The model

Student: Acid leaves an underlayer during the bake and deprotects the foot of a 193 nm resist. Acid moves by diffusion, so I expect the reacted layer to thicken as √t. Why should it start out linear in t?

Lecturer: Because the acid has to react as well as arrive. We will derive the growth law twice from one model. Take a planar film at constant temperature, with x measured upward from the underlayer and t from the start of the bake. The resist we follow contains no photogenerated acid, neither swells nor shrinks, and is thicker than any distance the front will travel. A sharp front at x = X(t), with X(0) = 0, separates reacted resist below from protected resist above.

Mobile acid, of number density h(x,t), is confined to the reacted resist, where it has a constant diffusivity D and suffers no loss. Its flux, counted positive upward, is J = −D ∂h/∂x, so

∂h/∂t = D ∂²h/∂x²  for 0 < x < X(t).  (1)

The underlayer holds the density on the resist side of the interface at a constant value:

h(0,t) = h₀.  (2)

The front moves at a speed proportional to the density h_f = h(X(t),t) just behind it:

v = dX/dt = K h_f.  (3)

The constant K has the dimension length⁴/time.

Student: If the acid catalyses deprotection, the reaction gives it back. What uses it up?

Lecturer: That is a separate premise. The protected resist contains immobile sites, such as a base quencher, which bind N acid molecules per unit volume as the front passes. In a time dt the front sweeps a volume v dt per unit area. This slice binds N v dt acids and is left holding h_f v dt mobile ones. Both lots are delivered from below, so

−D ∂h/∂x = (N + h_f) v  at x = X(t).  (4)

The constants D, K, N and h₀ are positive. We consider a solution that is non-negative, smooth for t > 0, and continuous down to t = 0, where h starts from h₀. I write ε = h₀/N for the ratio of the source density to the uptake.

First derivation: matching quasi-steady fluxes

Lecturer: Add the quasi-steady premise: the mobile acid stored in the reacted layer is left out of the acid balance. That deletes ∂h/∂t from (1) and h_f from the bracket in (4). Then ∂²h/∂x² = 0, the profile is a straight line, and the flux is the same at every height:

h = h₀ − (h₀ − h_f) x/X,  J = D (h₀ − h_f)/X.  (5)

The front takes up acid at the rate N v = N K h_f per unit area. Setting supply equal to uptake gives D (h₀ − h_f)/X = N K h_f. Solve for the density at the front:

h_f = h₀/(1 + X/L),  with L = D/(N K).  (6)

Student: Equation (5) divides by X, and X starts at zero. Haven't you begun with an infinite flux?

Lecturer: The numerator vanishes too. From (6), h₀ − h_f = h₀ X/(L + X), so J = D h₀/(L + X), which starts at the finite value N K h₀. Now put (6) into (3) and multiply by (1 + X/L)/K:

(N X/D + 1/K) dX/dt = h₀.  (7)

The left side is the time derivative of N X²/(2D) + X/K. Integrating from X(0) = 0 gives the result:

N X²/(2D) + X/K = h₀ t.  (8)

Student: That is a quadratic. Where are the two growth laws?

Lecturer: Define the time τ = L/(K h₀) = D/(N K² h₀). Dividing (8) by L/K turns it into (X/L)²/2 + X/L = t/τ. Call its non-negative root X_q, with q for quasi-steady:

X_q = L [√(1 + 2t/τ) − 1].  (9)

For t ≪ τ, expanding the square root gives X_q = K h₀ t [1 − t/(2τ) + …]. The leading term contains neither D nor N. The layer is thin compared with L, the front sees nearly the full density h₀, and the reaction sets the speed. This stage of constant speed is what we call case II-like growth.

For t ≫ τ the leading term is X_q ≈ √(2 D h₀ t/N), which does not contain K. The layer is thick compared with L, h_f is far below h₀, and diffusion sets the speed. That is your square root, with the coefficient set by D h₀/N = ε D.

Student: And at what point does one law turn into the other?

Lecturer: Use the local exponent n = d ln X/d ln t = t v/X. Equation (8) gives t = X (2L + X)/(2 L K h₀), while (3) and (6) give v = K h₀ L/(L + X). Therefore

n = (2L + X)/(2L + 2X).  (10)

It falls steadily from 1 to 1/2. It passes the halfway value 3/4 at X = L, which is reached at t = 3τ/2. At that moment h_f = h₀/2, so half of the source density is spent on driving diffusion and half remains to drive the front.

Student: I still object. You set ∂h/∂t to zero and then found an h_f that changes with time. Your straight line does not solve (1).

Lecturer: It does not, and the first derivation has not told us how far that displaces the front. So we go back to (1) through (4), keep both deleted terms, and use nothing from (5) through (10).

Second derivation: the first moment of the acid

Lecturer: The reacted layer holds acid at a total density N + h, bound plus mobile. Take its first moment about the underlayer, with every integral over x running from 0 to X(t):

M(t) = ∫ x (N + h) dx = N X²/2 + ∫ x h dx.  (11)

Student: Why the moment? Conservation is a statement about the amount, Q = ∫ (N + h) dx.

Lecturer: The amount changes at the rate J(0,t), and we cannot evaluate that flux without knowing the profile. The weight x vanishes at the interface, so it removes this unknown. Differentiate (11) by the Leibniz rule, which adds a term for the moving upper limit, and use (1) under the integral:

dM/dt = X (N + h_f) v + D ∫ x (∂²h/∂x²) dx.

Write g for ∂h/∂x at the front. Integration by parts gives

∫ x (∂²h/∂x²) dx = X g − ∫ (∂h/∂x) dx = X g − (h_f − h₀).

Collecting the terms that multiply X,

dM/dt = X [(N + h_f) v + D g] + D (h₀ − h_f).

The square bracket is zero by the front balance (4). What remains is

dM/dt = D (h₀ − h_f),  (12)

whatever the shape of the profile between the two ends.

Student: You have traded one unknown for another. Without a profile you don't know h_f.

Lecturer: I need its time integral, and the rate law supplies that. By (3), h_f = (1/K) dX/dt, so the integral of h_f from 0 to t is X/K. Since M(0) = 0, integrating (12) gives M = D h₀ t − D X/K. Insert (11) and divide by D:

N X²/(2D) + X/K + R = h₀ t,  with R = (1/D) ∫ x h dx.  (13)

No term of the model has been dropped in reaching (13). It is (8) with one extra term, the first moment of the mobile acid divided by D.

Student: So the unknown profile is hiding in R. Why should R be small?

Lecturer: We can bound it without finding it. The maximum principle for the diffusion equation says that, up to any given time, the largest value of h is taken at the start or on one of the two boundaries. At the start and at the underlayer the value is h₀. Suppose the largest value exceeded h₀. It would then lie at the front, with h_f > 0, and (3) and (4) would make ∂h/∂x negative there. But then h would be larger still just behind the front, which is a contradiction. Hence 0 ≤ h ≤ h₀ throughout the layer, and

0 ≤ R ≤ h₀ X²/(2D) = ε N X²/(2D).  (14)

The extra term is at most the fraction ε of the quadratic term already present. As ε → 0, (13) therefore reduces to N X²/(2D) + X/K = h₀ t, and we have the result a second time.

Student: A small term in an equation could still add up to a large error in X over a long bake.

Lecturer: Then turn (14) into a bound on X itself. Let F(X) = N X²/(2D) + X/K, which increases with X for X ≥ 0, and let X_q be the non-negative root of F(X_q) = h₀ t. Since R ≥ 0, (13) gives F(X) ≤ h₀ t, so X ≤ X_q. For the other side, stretch X by the factor √(1 + ε):

F(X √(1 + ε)) = (1 + ε) N X²/(2D) + √(1 + ε) X/K ≥ F(X) + R = h₀ t.

It follows that X √(1 + ε) ≥ X_q. Together,

X_q/√(1 + ε) ≤ X ≤ X_q.  (15)

The front of the full model never runs ahead of the quasi-steady one. Its relative lag is at most 1 − 1/√(1 + ε) at every time, for any D and K, so the relative error cannot build up beyond that.

A model foot

Student: Show me the sizes. Does the crossover matter within one bake?

Lecturer: Take a model resist with the assumed values D = 20 nm²/s, K = 50 nm⁴/s, N = 0.1 nm⁻³ and h₀ = 0.005 nm⁻³. All the numbers that follow belong to this model. We get ε = 0.050, an initial speed K h₀ = 0.250 nm/s, L = 4 nm and τ = 16 s. The exponent passes 3/4 at 24 s. Equations (9), (6) and (10) give:

t = 2 s:  X_q = 0.472 nm,  h_f/h₀ = 0.89,  n = 0.95
t = 20 s:  X_q = 3.48 nm,  h_f/h₀ = 0.53,  n = 0.77
t = 60 s:  X_q = 7.66 nm,  h_f/h₀ = 0.34,  n = 0.67
t = 300 s:  X_q = 20.8 nm,  h_f/h₀ = 0.16,  n = 0.58

For the 60 s bake, (15) places the front of the full model between 7.48 nm and 7.66 nm, a lag of at most 2.41 percent. The linear law alone would give 15 nm and the square-root law alone 11.0 nm. Each overshoots, because each assigns the whole of h₀ t to one of the two positive terms in (8).

The plot below shows X_q from (9) and the two limiting laws against bake time on logarithmic axes, for the same D, K, N and h₀. The front follows the linear law at early times and approaches the square-root law at late times, staying below both. The slope of its curve is the exponent n, which falls gradually from 1 to 1/2 and passes 3/4 where the marked lines cross, at t = 24 s and X_q = L = 4 nm.

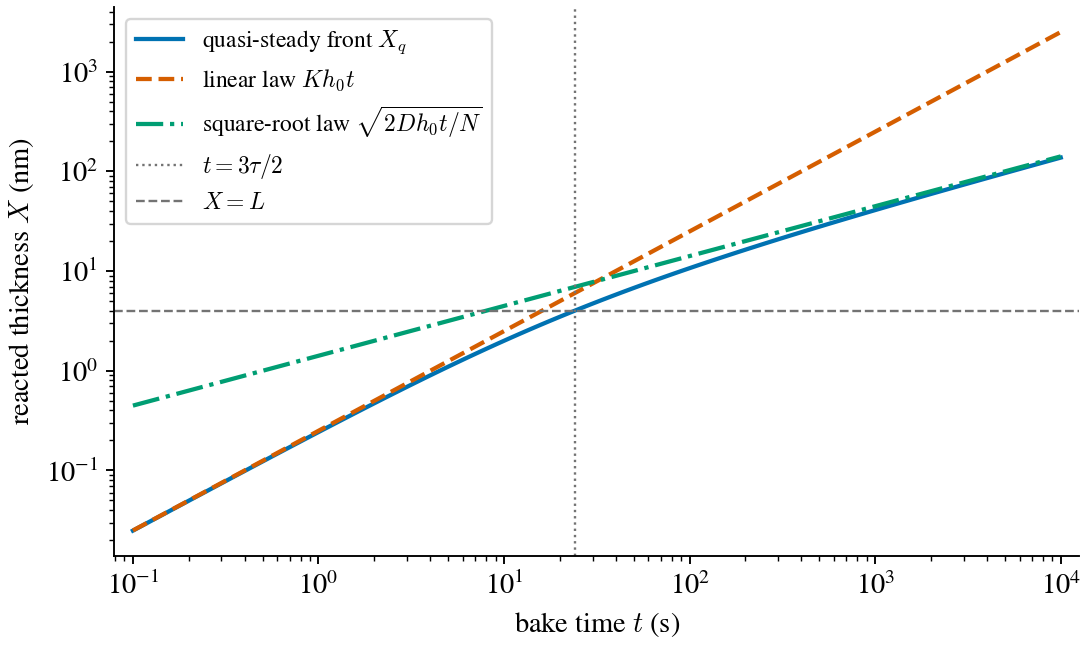

Student: I would trust the moment argument more if it survived a case that can be solved outright.

Lecturer: Take K → ∞, so that h_f = 0 replaces (3) and the term X/K disappears. Then (1), (2) and h_f = 0 are satisfied by

h = h₀ [1 − erf(x/(2√(D t)))/erf λ],  X = 2λ √(D t),

where erf is the error function and λ is a constant. The flux at the front is h₀ √(D/t) exp(−λ²)/(√π erf λ), and the uptake is N λ √(D/t). Equating them, as (4) requires, gives

√π λ exp(λ²) erf λ = ε.  (16)

In this limit X_q = √(2 ε D t), so X/X_q = λ √(2/ε). For our ε the root of (16) is λ = 0.1568 and the ratio is 0.9918. It lies between 0.9759 and 1, as (15) demands.

What each route assumes

Student: Both routes start from the same four equations. In what sense are they independent?

Lecturer: They share the model and differ in method. The shared premises are a sharp planar front that starts at the underlayer, no mobile acid ahead of it, a constant D and no loss behind it, a fixed uptake N, a speed proportional to h_f, and a constant source density. Their agreement confirms that (8) follows from these premises for small ε. It does not test the premises themselves.

The first route adds the quasi-steady premise at the outset. It solves for the profile, matches fluxes at one instant, and integrates an ordinary differential equation. It delivers h_f, the speed and the exponent n along with X, but it contains no estimate of its own error. The matching step does not depend on the rate law being linear: for a speed v(h_f) that rises continuously from zero, D (h₀ − h_f)/X = N v(h_f) still fixes a single h_f for each X.

The second route assumes no shape for the profile. It needs a smooth, non-negative solution, so that the Leibniz rule and the maximum principle apply. It uses the constant D to reduce the integral of the flux to the two end values, and the linear rate law to turn the time integral of h_f into X/K. Its single approximation, dropping R, comes last and is bounded by (14). That bound controls the position of the front, so the values of h_f and n that I listed remain results of the first route.

Student: The constant source bothers me most. Can the underlayer really pay for all this?

Lecturer: Premise (2) requires that it can. The amount drawn per unit area is Q ≥ N X, which equals the mobile acid in a layer of thickness X/ε at density h₀. For the 60 s bake that thickness is about 150 nm, so a thinner underlayer at that density has to replenish its mobile acid. If the source density varies with time instead, (7) and (12) hold with h₀(t), and integration replaces h₀ t in (8) and (13) by the time integral of h₀(t).

Student: Then a rising source could keep the growth linear?

Lecturer: Yes. For a constant speed v and X = v t, the profile

h = (N + v/K) exp[v (v t − x)/D] − N

satisfies (1), (3) and (4). It needs the source density h₀(t) = (N + v/K) exp(v² t/D) − N, which grows exponentially. It also checks the moment identity at finite K: the left side of (13) and the time integral of this source both come to (N + v/K)(D/v²)[exp(v² t/D) − 1] − N t.

Student: Back to the constant source, then. What survives if ε is not small?

Lecturer: Equations (13) through (15) hold for any ε, but (8) need not be close. In the fast-front solution, (16) with ε = 1 gives X/X_q = 0.877 at all times. The linear start does survive. Multiplying (13) by K and using (14) gives

X ≤ K h₀ t ≤ X [1 + (1 + ε) X/(2L)],

so X ≈ K h₀ t as long as (1 + ε) X ≪ 2L. For t ≫ τ, (15) confines X, to leading order, between √(2 D h₀ t/(N + h₀)) and √(2 D h₀ t/N). The passage from linear to square-root growth thus holds for every ε, and ε ≪ 1 is the condition under which (8) gives the position of the front throughout that passage.